Two electrons on two equivalent sites, solved exactly, with hopping $t$ and on-site repulsion $U$. Contraction by $\gamma$ is modelled as for Coulomb systems: $t\to\gamma^2t$, $U\to\gamma U$.

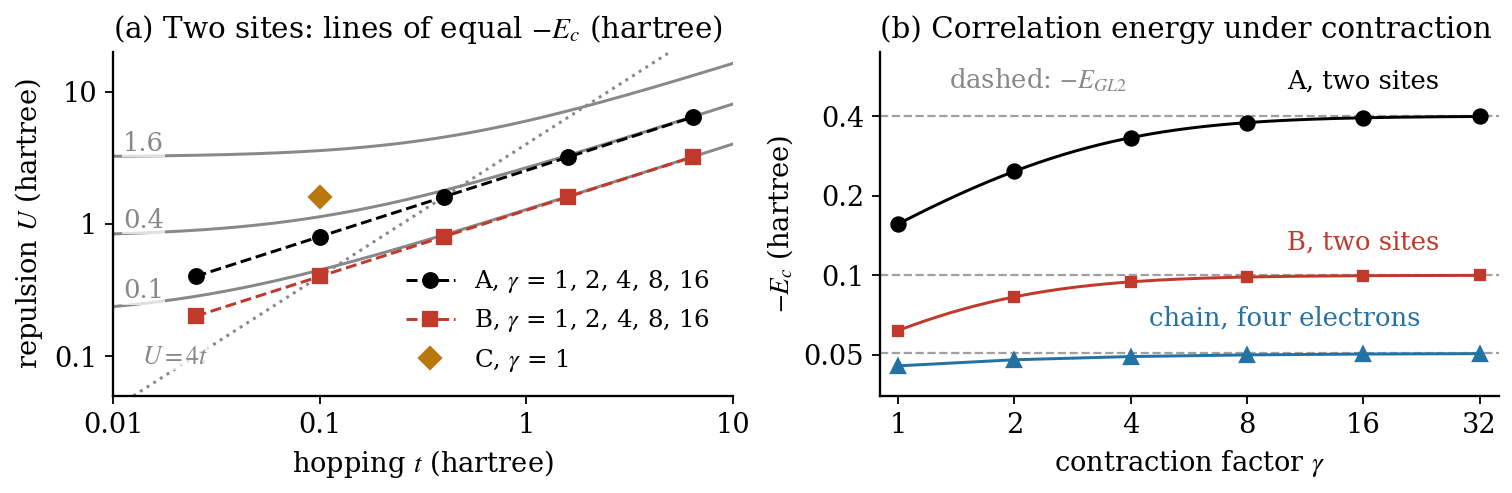

1. **The dashed tracks in (a) are straight and parallel.** Each rises one decade in $U$ for two in $t$, because kinetic energy scales as $\gamma^2$ and repulsion as $\gamma$.

2. **The grey contours bend until they run along the tracks.** Far left of the dotted line, $-E_c\approx U/2$, which grows under contraction, so a track cuts across contours. Far right, $-E_c\approx U^2/(16t)$: squared coupling over excitation energy, $\gamma^2/\gamma^2$. The track then stays on one contour, and its label is the limit $-E_{GL2}$, the second-order Görling–Levy energy.

3. **Black levels off later than red in (b).** Count markers in (a) to find the $\gamma$ at which each track meets $U=4t$, then go to those two points in (b). Both have reached about 83% of their own dashed line, since that fraction depends only on $U/t$. At equal $t$, doubling $U$ quadruples the limit and doubles the $\gamma$ needed to come equally close.

4. **The blue curve levels off too.** This is a model chain of seven points, with its spacing and the softening length of its repulsion shrunk together. It has many excitations, but each second-order term is again a squared coupling over a gap, so the powers of $\gamma$ cancel term by term. This needs a nondegenerate Kohn–Sham ground state.

5. **The orange diamond has no track yet.** Draw one from C, parallel to the others, and see which contour it joins; $U^2/(16t)$ at C must give the same number. The whole approach is also known: C has four times the $t$ and four times the $U$ of the first black point, so its curve in (b) is the black one multiplied by 4. At $\gamma=1$ that gives $4\times0.16\approx0.6$ hartree, which fits C's place between two contours.